A Hubbard correction penalises fractional occupation of an atom's subspace. When the two spins are equally occupied, the atom contributes $E=U\,\mathrm{Tr}(n-n^2)$, where $n$ is the occupation matrix of one spin. If the functions spanning the subspace overlap, we must decide which matrix deserves the name $n$. Take an inner atom of a four-atom hydrogen chain, with two $s$ functions $\varphi_1,\varphi_2$, a fixed Hartree–Fock density operator $\rho$ for one spin, and $U=5$ eV chosen for illustration.

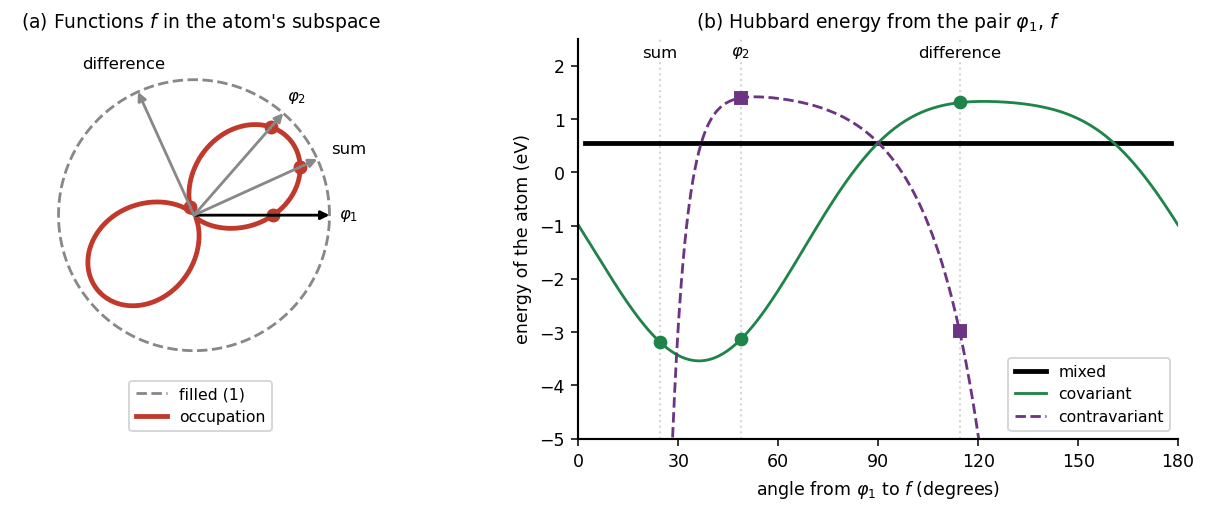

Begin with the arrows in panel (a). Each is a normalised function $f$ in the subspace, and the cosine of the angle between two arrows is their overlap; the angles are not directions in real space.

The red curve adds the density. Its distance from the centre along $f$ is the occupation $\langle f|\rho|f\rangle$, which would reach the dashed circle everywhere if the subspace were full. The longest radius, between the arrows for $\varphi_2$ and the sum, is about 0.90. Occupations along any two perpendicular directions have the same total, and the dots on the sum and difference arrows give $0.86+0.06=0.92$. The shortest radius is therefore about 0.02. These two extremes are the eigenvalues of $\rho$ within the subspace, so the penalty should be

$$E\approx 5\,(0.90\times0.10+0.02\times0.98)\ \text{eV}\approx0.55\ \text{eV}.$$

No pair of basis functions had to be chosen for this estimate.

Panel (b) now chooses one: $\varphi_1$ together with an $f$ that turns through the plane. Let $O$ be the overlap matrix of the pair and $N$ the matrix of $\rho$ between its members. The green curve uses the covariant matrix $N$ as $n$. Where it dips below zero, it rewards what it should penalise, although every true occupation lies between 0 and 1. A full subspace shows the fault most simply: there $N=O$, and for an angle $\theta$ between the functions, $\mathrm{Tr}(N-N^2)=-2\cos^2\theta$ instead of zero.

The purple curve uses the contravariant matrix $O^{-1}NO^{-1}$. This corrects for overlap twice, and the curve plunges towards both ends of the axis, where the pair becomes linearly dependent and $O^{-1}$ diverges. At $\varphi_2$, the green and purple markers disagree even about the sign of the energy.

The black line uses the mixed matrix $n=O^{-1}N$. Compare its height with the estimate from panel (a). A change of basis $A$ turns $O$ into $A^\dagger OA$ and $N$ into $A^\dagger NA$, hence $n$ into $A^{-1}nA$. Its eigenvalues, and with them the energy, stay put.

Finally, find the one angle at which all three curves meet. Its cosine tells you what $O$ is there, and why the distinction between the three matrices never arises in an orthonormal basis.